Power absorbed by a plasma column in a long solenoid

1. Premises and conventions

(a) Geometry. The plasma fills an infinitely long cylinder r ≤ R. It is coaxial with a solenoid whose winding is treated as a purely azimuthal current sheet. The coordinates (r, θ, z) are right-handed, and no field component depends on θ or z.

(b) Time dependence. SI units are used. Every oscillating quantity has the form Re[A exp(iωt)] with ω > 0, so that |A| is a peak value. The time average of the product of two such quantities is ½ Re(AB*), where the star denotes the complex conjugate.

(c) Medium. The permeability is μ₀, the ions are at rest, and the electron density nₑ is uniform and constant in time. The electrons, of charge −e and mass m, respond locally to the electric field and lose momentum at a constant collision frequency ν > 0. Their equation of motion is linear: pressure, the convective term and the magnetic force are left out. At velocity v the magnetic force is at most eμ₀|H||v| and the friction is mν|v|, so the last omission is the premise eμ₀|H|/(mν) ≪ 1.

(d) Boundary conditions. The fields are finite on the axis. H₀ is the complex amplitude of the total axial magnetic field at r = R, including the field of the plasma currents. The plasma boundary carries no surface current, so the axial field is continuous there.

The quantity sought is P′, the time-averaged power absorbed per unit length of the column.

2. Conductivity and permittivity

By premises (b) and (c) the electron velocity amplitude obeys

iωm v = −eE − mνv.

Solving for v and forming the current density j = −enₑv = σE gives

σ = nₑe²/[m(ν + iω)] = σ₁ − iσ₂,
σ₁ = nₑe²ν/[m(ν² + ω²)],  σ₂ = (ω/ν)σ₁.  (1)

Thus σ₁ is positive, and σ becomes real in the limit ω/ν → 0. The conduction and displacement currents are combined by writing σ + iωε₀ = iωε₀εₚ, which defines the relative permittivity

εₚ = 1 − iσ/(ωε₀).  (2)

The laws of Faraday and of Ampère and Maxwell then read, inside the plasma,

∇ × E = −iωμ₀H,  ∇ × H = iωε₀εₚE.  (3)

3. The radial equations

For fields that depend on r alone, the radial component of a curl is zero. Since εₚ ≠ 0, equations (3) make the radial components of E and H vanish. The other components fall into two uncoupled pairs: axial H with azimuthal E, and azimuthal H with axial E. The azimuthal current of the winding drives the first pair, and the second is set to zero.

From here on H(r) denotes the axial magnetic field and E(r) the azimuthal electric field. The θ component of the second equation (3) and the z component of the first are

−dH/dr = iωε₀εₚE,  (4)

(1/r) d(rE)/dr = −iωμ₀H.  (5)

The current σE is azimuthal, has no divergence and is tangent to the boundary. It therefore builds up no charge, in agreement with the constant density of premise (c).

Take E from (4) and insert it in (5). With ε₀μ₀ = 1/c² the result is

d²H/dr² + (1/r) dH/dr + k²H = 0,  (6)

where

k = ω√εₚ/c,  k² = ω²/c² − iωμ₀σ.  (7)

4. The fields

Equation (6) is Bessel's equation of order zero, with the general solution C₁J₀(kr) + C₂Y₀(kr). The function Y₀ diverges logarithmically on the axis, so C₂ = 0. The condition H(R) = H₀ fixes C₁:

H(r) = H₀ J₀(kr)/J₀(kR).  (8)

The division is allowed. All zeros of J₀ are real, whereas Im k² = −ωμ₀σ₁ is not zero, so kR is not real.

Since dJ₀(kr)/dr = −kJ₁(kr), equation (4) gives

E(r) = H₀ k J₁(kr)/[iωε₀εₚ J₀(kR)].  (9)

From k² = ω²μ₀ε₀εₚ it follows that k/(iωε₀εₚ) = −iωμ₀/k, so an equivalent form is

E(r) = −iωμ₀H₀ J₁(kr)/[k J₀(kR)].  (10)

J₀ is even and J₁ is odd. Hence (8), (9) and (10) are unchanged when k is replaced by −k, and either square root may be taken in (7).

5. The absorbed power

The vector product of the azimuthal and axial unit vectors is the outward radial unit vector. The time-averaged outward Poynting flux is therefore ½ Re(EH*). A unit length of the column has the surface area 2πR, and the power that enters through it is

P′ = −2πR · ½ Re[E(R)H₀*].  (11)

Inserting (9) at r = R gives the result:

P′ = −πR |H₀|² Re[k J₁(kR)/(iωε₀εₚ J₀(kR))].  (12)

For expansions it is convenient to introduce

x = kR,  G(x) = J₁(x)/[x J₀(x)].

Equation (10) then gives E(R) = −iωμ₀RH₀G(x). Because Re(iG) = −Im G, equation (11) becomes

P′ = −πR²ωμ₀ |H₀|² Im G(x),  (13)

which is the same quantity as (12).

6. The inflow equals the Joule heating

Apply the product rule to rEH*. Use (5) for d(rE)/dr, and use the complex conjugate of (4) in the form dH*/dr = −(σ* − iωε₀)E*:

d(rEH*)/dr = −iωμ₀ r|H|² − (σ* − iωε₀) r|E|².

The terms containing μ₀ and ε₀ are purely imaginary, and Re σ* = σ₁. The real part of the equation is therefore

d[r Re(EH*)]/dr = −σ₁ r|E|².

Integrate from 0 to R. The bracket vanishes on the axis because the fields are finite there. Multiplying by −π and comparing with (11) gives

P′ = ∫₀ᴿ ½ σ₁|E|² 2πr dr.  (14)

The power that crosses the surface is thus the power dissipated by collisions. Since σ₁ > 0, equation (14) also proves that (12) is positive for H₀ ≠ 0, in spite of its leading minus sign.

7. The thin column

The power series of the Bessel functions are

J₁(x)/x = 1/2 − x²/16 + x⁴/384 − x⁶/18432 + …,
J₀(x) = 1 − x²/4 + x⁴/64 − x⁶/2304 + ….

Put G = g₀ + g₁x² + g₂x⁴ + g₃x⁶ + … and compare equal powers in G·J₀ = J₁/x:

g₀ = 1/2,
g₁ = −1/16 + g₀/4 = 1/16,
g₂ = 1/384 + g₁/4 − g₀/64 = 1/96,
g₃ = −1/18432 + g₂/4 − g₁/64 + g₀/2304 = 11/6144.

The series converges for |x| below the first zero of J₀, which is 2.405. By (1) and (7),

x² = a − ib,  a = (ωR/c)² − ωμ₀σ₂R²,  b = ωμ₀σ₁R².  (15)

The term g₀ is real and contributes no power. For the next terms,

Im x² = −b,  Im x⁴ = −2ab,  Im x⁶ = −b(3a² − b²).

Every higher term also contains the factor b, because |Im x²ⁿ| ≤ n b |x|²ⁿ⁻². Inserting the series in (13) and taking out the factor b/16 gives

P′ = P₀ [1 + a/3 + (11/384)(3a² − b²) + O(|x|⁶)],  (16)

with

P₀ = πR²ωμ₀|H₀|² b/16 = π μ₀² ω² σ₁ R⁴ |H₀|²/16.  (17)

Define the length δ = √[2/(ωμ₀σ₁)], so that b = 2(R/δ)². For a real conductivity, σ = σ₁, this is the collisional skin depth, and (15) reduces to

x² = (ωR/c)² − 2i(R/δ)².

The condition |x| ≪ 1 therefore has two parts: R ≪ δ and ωR/c ≪ 1. When both hold, the bracket in (16) tends to 1 and

P′ ≈ π μ₀² ω² σ R⁴ |H₀|²/16.  (18)

If the displacement current is dropped as well, then a = 0, and the first correction to (18) is the factor 1 − (11/96)(R/δ)⁴.

Equation (18) can be checked without Bessel functions. For |x| → 0, equation (8) gives H = H₀ throughout the column. Faraday's law for a circle of radius r then reads 2πrE = −iωμ₀H₀πr², so that E = −iωμ₀H₀r/2. Equation (14) gives

P′ = πσ (ωμ₀|H₀|/2)² ∫₀ᴿ r³ dr = π μ₀² ω² σ R⁴ |H₀|²/16,

in agreement with (18).

8. The thick column

Take σ real and drop the displacement current, which is the premise σ ≫ ωε₀. Then x = (1 − i)R/δ. For R ≫ δ the large-argument forms

J₀(x) ≈ √[2/(πx)] cos(x − π/4),  J₁(x) ≈ √[2/(πx)] sin(x − π/4)

give J₁/J₀ ≈ tan(x − π/4), which tends to −i as Im x → −∞. Hence G ≈ −i/x = (1 − i)δ/(2R), and (13) becomes

P′ ≈ πRωμ₀δ|H₀|²/2 = πR|H₀|²/(σδ).  (19)

At fixed ω, R and H₀, the power grows in proportion to σ in the thin column and falls as 1/√σ in the thick column. It therefore passes through a maximum at an intermediate conductivity.

9. Numerical illustration

Consider a nitrogen column of radius R = 25 mm, driven at a frequency of 2 MHz at a pressure p = 200 Pa. The following are assumed parameters of a model discharge: an ideal gas at T = 400 K, a rate coefficient K = 10⁻¹³ m³/s for electron momentum transfer, an electron density nₑ = 2 × 10¹⁸ m⁻³, and a peak edge field |H₀| = 1000 A/m. The results belong to this model and are not measured properties of nitrogen.

The angular frequency, gas density and collision frequency are

ω = 1.26 × 10⁷ s⁻¹,
N = p/(k_B T) = 3.62 × 10²² m⁻³,
ν = KN = 3.62 × 10⁹ s⁻¹,

where k_B is Boltzmann's constant. The ratio that enters premise (c) is eμ₀|H₀|/(mν) = 0.061 at the edge. Equation (1) gives

σ₁ = 15.6 S/m,  σ₂/σ₁ = ω/ν = 0.00347,

so the imaginary part of the conductivity is less than a hundredth of the real part. The lengths compare as follows:

δ = 90.2 mm,  R/δ = 0.277,  ωR/c = 0.00105.

Equations (2), (7) and (15) give

εₚ = −484 − 1.40 × 10⁵ i,
x = 0.2766 − 0.2776 i,
a = −5.32 × 10⁻⁴,  b = 0.154.

With this argument the Bessel functions yield G = 0.4997 − 0.009591 i. The peak electric field at the edge is ωμ₀R|H₀||G| = 197 V/m. The full result (12) and the thin-column value (17) are

P′ = 297.39 W/m,
P₀ = 297.65 W/m,

where five figures are kept to show the difference. Their relative difference is P′/P₀ − 1 = −8.5 × 10⁻⁴. The expansion (16) accounts for it: the term a/3 is −1.8 × 10⁻⁴ and the term (11/384)(3a² − b²) is −6.8 × 10⁻⁴, with the sum −8.5 × 10⁻⁴.

The model column absorbs 297 W per metre of length, and the thin-column formula reproduces this value to better than one part in a thousand.

The full result (12) is compared in the figure with the thin-column value (17) and the thick-column value (19), the latter taken with σ = σ₁, as the electron density is varied at fixed R = 25 mm, ω = 1.26 × 10⁷ s⁻¹, ν = 3.62 × 10⁹ s⁻¹ and |H₀| = 1000 A/m. The model column, at nₑ = 2 × 10¹⁸ m⁻³, lies on the thin-column branch, where the power grows in proportion to nₑ. At higher densities the power passes through a maximum, where δ is somewhat smaller than R and both limiting formulas overestimate it, and then approaches the thick-column line, which falls as 1/√nₑ.

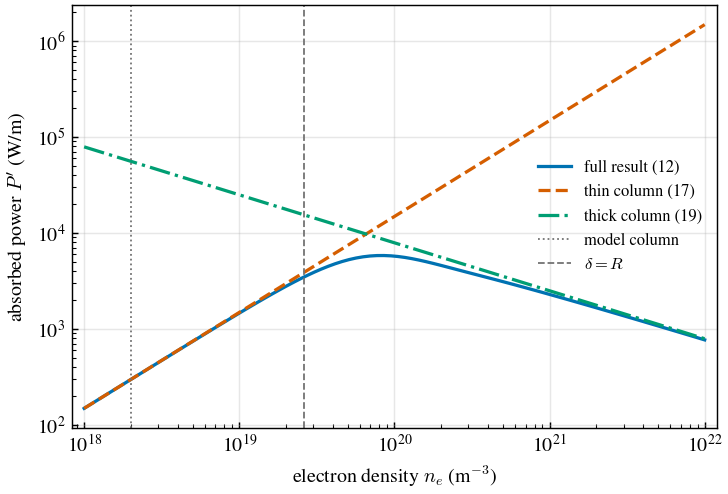

